# Gap level of an O vacancy from the recursion method: what sets its energy, and how many levels do I need?

I have a one-electron model of an O vacancy in SiO₂. Two orthonormal Si hybrids $h_1,h_2$ face the vacancy, with energy $e_h$ above midgap and coupling $-t$. The Hamiltonian is real and symmetric under exchange of the two sides. I run Lanczos from $u=(h_1+h_2)/\sqrt2$ and get

$$G_{00}=\cfrac{1}{E-a_1-\cfrac{b_1^2}{E-a_2-\cdots}}$$

I model the coefficients as $a_1=\varepsilon=e_h-t$, $b_1=v$, all later $a_k=0$ (midgap), and $b_2,b_3,\dots=p,q,p,q,\dots$ with $p>q>0$. My assumed values are $p=$ 7 eV, $q=$ 2.5 eV, $v=$ 3 eV, $e_h=$ 1 eV and $t=$ 3 eV. How does the gap level scale with each parameter, and which terminator should I use?

---

## Answer

**Use the period-two terminator.** The level then follows from one equation, and the truncation error falls exponentially with the number of levels. All numbers below belong to your model.

### Scaling variables

Every parameter is an energy, so

$$E/p=F(\varepsilon/p,\;v/p,\;q/p;\;n).$$

Changing $t$ adds $-t$ to the even combination $u$ and $+t$ to the odd one. Lanczos vectors grown from $u$ stay even, so $t$ enters $a_1$ alone.

### Terminator and level equation

The tail repeats after two steps:

$$g=\frac{1}{E-p^2/(E-q^2g)}.$$

This quadratic has discriminant $D=(\Delta^2-E^2)\,[(p+q)^2-E^2]$ with $\Delta=p-q$. The bands, where $D<0$, are $\Delta<|E|<p+q$. In the gap, the root that decays into the tail is

$$g=\frac{-2E}{A-E^2+\sqrt D},\qquad A=p^2-q^2,$$

and the level obeys $E-v^2g(E)=\varepsilon$.

Since $g$ is a sum of terms $w_k/(E-E_k)$ with $w_k>0$, the left side rises with $E$. At the edges $g(\pm\Delta)=\mp1/q$. Hence there is exactly one gap level if $|\varepsilon|<\varepsilon_c=\Delta+v^2/q$, and none otherwise. Here $\Delta=$ 4.50 eV and $\varepsilon_c=$ 8.10 eV.

A constant tail $p=q=b$ has the band $|E|<2b$ and no gap. At $E=0$ (approached from above the real axis) it gives $g=-i/b$, so the level acquires a spurious imaginary self-energy $-v^2/b$. With $b=(p+q)/2$, which keeps the outer band edges, its size is 1.89 eV.

### Regimes

**Small $\varepsilon$.** Expanding, $g=-E/A-p^2E^3/A^3+\dots$, so

$$E\simeq Z\varepsilon-\frac{Z^4v^2p^2}{A^3}\varepsilon^3,\qquad Z=\frac{1}{1+v^2/A}.$$

Here $Z=$ 0.826.

**$|\varepsilon|$ near $\varepsilon_c$.** Put $|E|=\Delta-\delta$. The square root in $g$ dominates as $\delta\to0$, giving

$$\delta\simeq\frac{q^3\Delta}{2pv^4}(\varepsilon_c-|\varepsilon|)^2.$$

The level touches the band edge quadratically. The line $Z\varepsilon$ would reach the edge at $|\varepsilon|=\Delta+v^2/(p+q)=$ 5.45 eV, which marks the crossover.

The plot below shows the gap level against $t$ from the full equation and from both limiting forms, with $p=$ 7 eV, $q=$ 2.5 eV, $v=$ 3 eV and $e_h=$ 1 eV held fixed. The full level follows the small-$\varepsilon$ form at first, then bends over and joins the edge form as it approaches the band edge. The small-$\varepsilon$ form instead runs on past the edge.

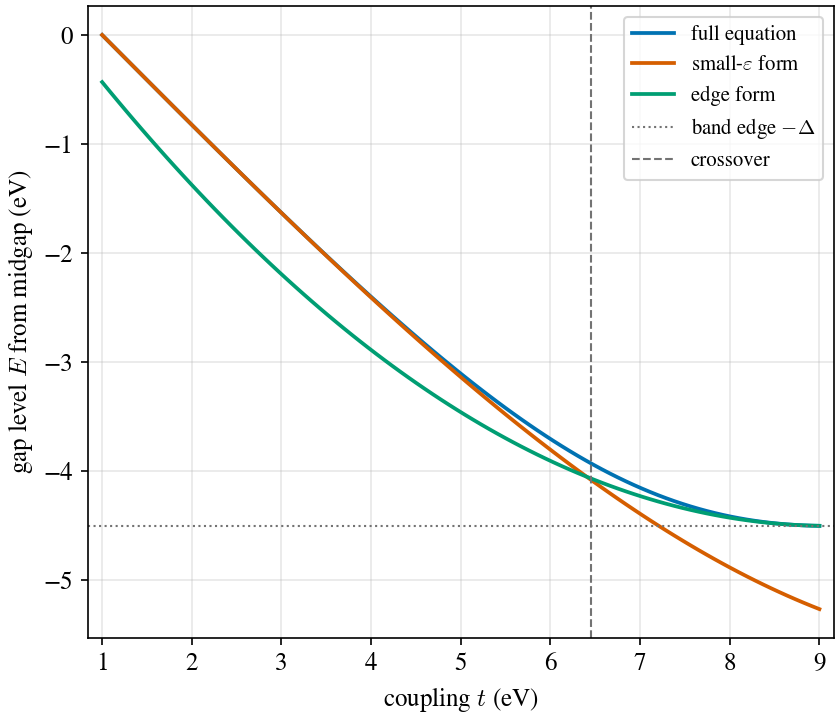

| $t$ (eV) | $\varepsilon$ (eV) | $E$, full equation (eV) | small-$\varepsilon$ form (eV) | edge form (eV) |
|---|---|---|---|---|
| 3 | −2 | −1.630 | −1.631 | −2.193 |
| 6 | −5 | −3.703 | −3.802 | −3.904 |
| 8.5 | −7.50 | −4.476 | −5.087 | −4.478 |

**Coupling $v$.** For $v\to0$ with $|\varepsilon|<\Delta$, $E\simeq\varepsilon+v^2g(\varepsilon)$. For $v\to\infty$ the level is pushed to midgap:

$$E\simeq\frac{\varepsilon A}{v^2}\left(1-\frac{A}{v^2}\right).$$

The crossover $v^2=A$ lies at $v=$ 6.54 eV.

**Tail hoppings.** For $q\to0$ the bands shrink to $\pm p$ and

$$g\simeq-\frac{E}{p^2-E^2}-\frac{p^2q^2E}{(p^2-E^2)^3}.$$

For $p\to\infty$, $E\simeq\varepsilon(1-v^2/p^2)$. For $q\to p$ the gap closes and the midgap slope falls as $Z\simeq2p\Delta/v^2$. That crossover is at $\Delta=v^2/(p+q)$, or 0.947 eV if $p+q$ is held fixed.

### How many levels?

A closed walk from $u$ needs $2n$ steps to reach level $n+1$ and return. So $n$ levels reproduce the $2n$ moments $\mu_0,\dots,\mu_{2n-1}$.

Take $n=2m+1$, so that the tail ends on a complete $p$ pair. An even $n$ leaves an unpaired last site, and the tail then has its own $E=0$ state, growing by $-p/q$ per pair towards the cut.

Near midgap write $g_m=-S_mE$. The recursion gives $S_{m+1}=(1+q^2S_m)/p^2$ with $S_0=0$, hence

$$S_m=\frac{1-(q/p)^{2m}}{A},\qquad E_n-E_\infty\simeq\frac{\varepsilon v^2Z^2}{A}\left(\frac qp\right)^{2m}.$$

At general gap energy, linearising the tail map about $g$ multiplies the error per pair by the squared amplitude ratio of the decaying tail state, $e^{-2\kappa}$, where

$$E^2=p^2+q^2-2pq\cosh\kappa.$$

For your $t$ this factor is 0.145. Diagonalising the truncated chains gives:

| $n$ | $E_n-E_\infty$ (meV) |
|---|---|
| 3 | −43.7 |
| 5 | −6.15 |
| 7 | −0.888 |

Near the edge $\kappa\simeq\sqrt{2\Delta\delta/(pq)}$. Inserting $\delta$, the number of pairs per factor $e$ of error is

$$\frac1{2\kappa}\simeq\frac{pv^2}{2q\Delta(\varepsilon_c-|\varepsilon|)}.$$

It is 4.67 for $t=$ 8.5 eV, against $1/[2\ln(p/q)]=$ 0.486 at midgap. Convergence stays exponential inside the gap, but its rate vanishes as the level reaches the band.